\section*{Kondo conductance of a Co adatom on Au(111): the quadratic coefficients}

\subsection*{Problem}

A tip is held over a Co adatom on Au(111) and couples to it far more weakly than the gold does. I describe the adatom by a model: one orbital with spin $1/2$, particle-hole symmetric, in the Kondo limit where its charge is frozen at one electron. The substrate band is wide and flat, the tip is unpolarised with a flat density of states, and electrons tunnel from the tip into the adatom orbital alone.

The Kondo scale $T_0$ is defined by the zero-temperature susceptibility of the adatom,
\begin{equation}
\chi(0)=\frac{(g\mu_B)^2}{4k_BT_0}.
\label{chi}
\end{equation}

Data:
\begin{itemize}
\item assumed model parameters: $T_0=60$ K, $g=2$ for adatom and substrate alike, and a ratio of substrate to tip coupling $\lambda=\Gamma_s/\Gamma_t=10000$;
\item operating conditions: temperature $T=5$ K for tip and substrate, field $B=8$ T, bias $V=1$ mV.
\end{itemize}

Find (a) the conductance $G_0$ at $T=B=V=0$, (b) $dI/dV$ at the operating conditions to second order in $T$, $B$ and $V$, and (c) the bias that lowers $dI/dV$ as much as the temperature does.

\subsection*{Solution}

\paragraph{Current.} I take $e>0$, measure $\varepsilon$ from the substrate Fermi level and put the tip Fermi level at $eV$. $\Gamma_t$ and $\Gamma_s$ are half-widths. The Meir--Wingreen formula for proportional couplings gives
\begin{equation}
I=\frac{2e}{h}\,\frac{4\Gamma_t\Gamma_s}{(\Gamma_t+\Gamma_s)^2}\int d\varepsilon\,[f(\varepsilon-eV)-f(\varepsilon)]\,a(\varepsilon),
\end{equation}
where $f$ is the Fermi function at temperature $T$ and $a=-(\Gamma_t+\Gamma_s)\,\mathrm{Im}\,G^r$ is the spin-averaged adatom spectrum. By the Friedel sum rule $a(0)=1$ at $T=B=V=0$.

To leading order in $1/\lambda$ the prefactor is $4/\lambda$ and the adatom stays in equilibrium with the gold, so $a$ does not depend on $V$. Then
\begin{equation}
\frac{dI}{dV}=G_0\int d\varepsilon\,a(\varepsilon)\,[-f'(\varepsilon-eV)],\qquad G_0=\frac{8e^2}{h\lambda}.
\label{G}
\end{equation}

\paragraph{Phase shift.} Near the Fermi level I use Nozi\`eres' local Fermi liquid: a quasiparticle resonance of half-width $\tilde\Gamma$ and peak density $\tilde\rho=1/(\pi\tilde\Gamma)$ per spin, with a contact interaction $\tilde U$ between opposite spins. Let $\mu_\sigma$ be the kinetic energy at which spin $\sigma$ is filled up. The other spin shifts the resonance by $\tilde U\tilde\rho\,\mu_{-\sigma}$. I define $\tilde U$ as the full coefficient of this linear relation, so I do not iterate it. At the Fermi level, to first order,
\begin{equation}
\delta_\sigma=\frac{\pi}{2}+\frac{\mu_\sigma-\tilde U\tilde\rho\,\mu_{-\sigma}}{\tilde\Gamma}.
\label{phase}
\end{equation}
Raising both $\mu_\sigma$ together must leave the frozen charge $(\delta_\uparrow+\delta_\downarrow)/\pi=1$ unchanged. This fixes $\tilde U\tilde\rho=1$.

A field sets $\mu_\sigma=\sigma g\mu_BB/2$, with $\sigma=+1$ for the moment along the field. The two terms in (\ref{phase}) now add:
\begin{equation}
\delta_\sigma=\frac{\pi}{2}+\sigma\frac{g\mu_BB}{\tilde\Gamma},\qquad
M=\frac{g\mu_B}{2}\,\frac{\delta_\uparrow-\delta_\downarrow}{\pi}=\frac{(g\mu_B)^2B}{\pi\tilde\Gamma}.
\end{equation}
Comparison with (\ref{chi}) gives
\begin{equation}
\tilde\Gamma=\frac{4k_BT_0}{\pi}.
\label{width}
\end{equation}

\paragraph{Inelastic scattering.} A quasiparticle at $\varepsilon$ can go to $\varepsilon_1$ while lifting an opposite-spin one from $\varepsilon_3$ to $\varepsilon_2=\varepsilon+\varepsilon_3-\varepsilon_1$. Let $\gamma$ be the added half-width. The golden rule, with scattering out and in summed, reads
\begin{equation}
2\gamma=2\pi\tilde U^2\tilde\rho^3J,\quad
J=\int\! d\varepsilon_1d\varepsilon_3\,[f_3(1-f_1)(1-f_2)+(1-f_3)f_1f_2].
\end{equation}
I put $x=\varepsilon-\varepsilon_1$ and do the $\varepsilon_3$ integral first. With the Bose function $b(x)=1/(e^{x/k_BT}-1)$ the two terms give $x[1+b(x)]$ and $x\,b(x)$, so that
\begin{equation}
J=\int dx\,x\,[b(x)+f(x-\varepsilon)]=\frac{\varepsilon^2+(\pi k_BT)^2}{2}.
\end{equation}
Here the Bose part supplies $(\pi k_BT)^2/3$ and the Fermi part $\varepsilon^2/2+(\pi k_BT)^2/6$, each measured from the step $\theta(-x)$; the two steps cancel in the sum. Since $\tilde U\tilde\rho=1$,
\begin{equation}
\gamma=\frac{\varepsilon^2+(\pi k_BT)^2}{2\tilde\Gamma}.
\end{equation}

\paragraph{Spectrum.} The quasiparticle weight cancels in $a$, because it scales the resonance and its width alike. For each spin
\begin{equation}
a_\sigma(\varepsilon)=\frac{\tilde\Gamma(\tilde\Gamma+\gamma)}{(\varepsilon+\sigma g\mu_BB)^2+(\tilde\Gamma+\gamma)^2}.
\end{equation}
I expand to second order in the small energies. The cross term $\varepsilon B$ drops out of the spin average, and field corrections to $\gamma$ are of higher order:
\begin{equation}
a(\varepsilon)=1-\frac{3\varepsilon^2+(\pi k_BT)^2+2(g\mu_BB)^2}{2\tilde\Gamma^2}.
\end{equation}

The thermal window in (\ref{G}) replaces $\varepsilon^2$ by $(eV)^2+(\pi k_BT)^2/3$. With (\ref{width}) I arrive at
\begin{equation}
\boxed{\frac{dI}{dV}=G_0\left[1-\frac{\pi^4}{16}\Big(\frac{T}{T_0}\Big)^2-\frac{\pi^2}{16}\Big(\frac{g\mu_BB}{k_BT_0}\Big)^2-\frac{3\pi^2}{32}\Big(\frac{eV}{k_BT_0}\Big)^2\right]}
\label{final}
\end{equation}
Calling the three coefficients $c_T$, $c_B$ and $c_V$, I read off $c_T/c_B=\pi^2=9.87$ and $c_V/c_T=3/(2\pi^2)=0.152$. The coupling ratio $\lambda$ has gone into $G_0$ and appears in neither.

\paragraph{(a) Prefactor.}
\begin{equation}
G_0=\frac{8e^2}{h\lambda}=31.0\ \mathrm{nA/V}.
\end{equation}

\paragraph{(b) Operating point.} The energies to compare are
\begin{align}
k_BT_0&=5.17\ \mathrm{meV}, & \tilde\Gamma&=6.58\ \mathrm{meV},\\
k_BT&=0.431\ \mathrm{meV}, & g\mu_BB&=0.926\ \mathrm{meV},\\
eV&=1.00\ \mathrm{meV}. &&
\end{align}
Each of the last three is below a fifth of $\tilde\Gamma$. The reductions in (\ref{final}) are
\begin{align}
\text{temperature:}\quad & c_T(T/T_0)^2=0.0423,\\
\text{field:}\quad & c_B(g\mu_BB/k_BT_0)^2=0.0198,\\
\text{bias:}\quad & c_V(eV/k_BT_0)^2=0.0346.
\end{align}
Together they take off 0.0967, which leaves
\begin{equation}
\frac{dI}{dV}=0.903\,G_0=28.0\ \mathrm{nA/V}.
\end{equation}

\paragraph{(c) Equivalent bias.} Setting the bias term equal to the temperature term, I find that $T_0$ cancels:
\begin{equation}
V^*=\sqrt{\frac{c_T}{c_V}}\,\frac{k_BT}{e}=\pi\sqrt{\frac{2}{3}}\,\frac{k_BT}{e}=1.11\ \mathrm{mV}.
\end{equation}
The applied bias is smaller than $V^*$, so at this operating point temperature lowers the conductance more than bias does. These values belong to the model with its assumed $T_0$, $g$ and $\lambda$.

The reduction of $dI/dV$, in units of $G_0$, is plotted term by term against the bias, with $T=5$ K, $B=8$ T, $T_0=60$ K and $g=2$ held fixed. The bias term grows quadratically, overtakes the constant field term first and meets the temperature term at $V^*$.

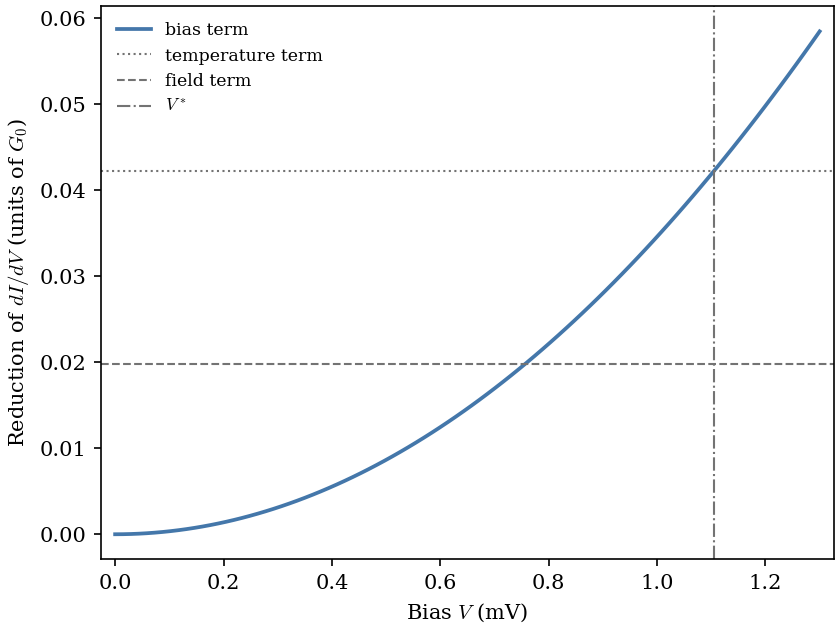

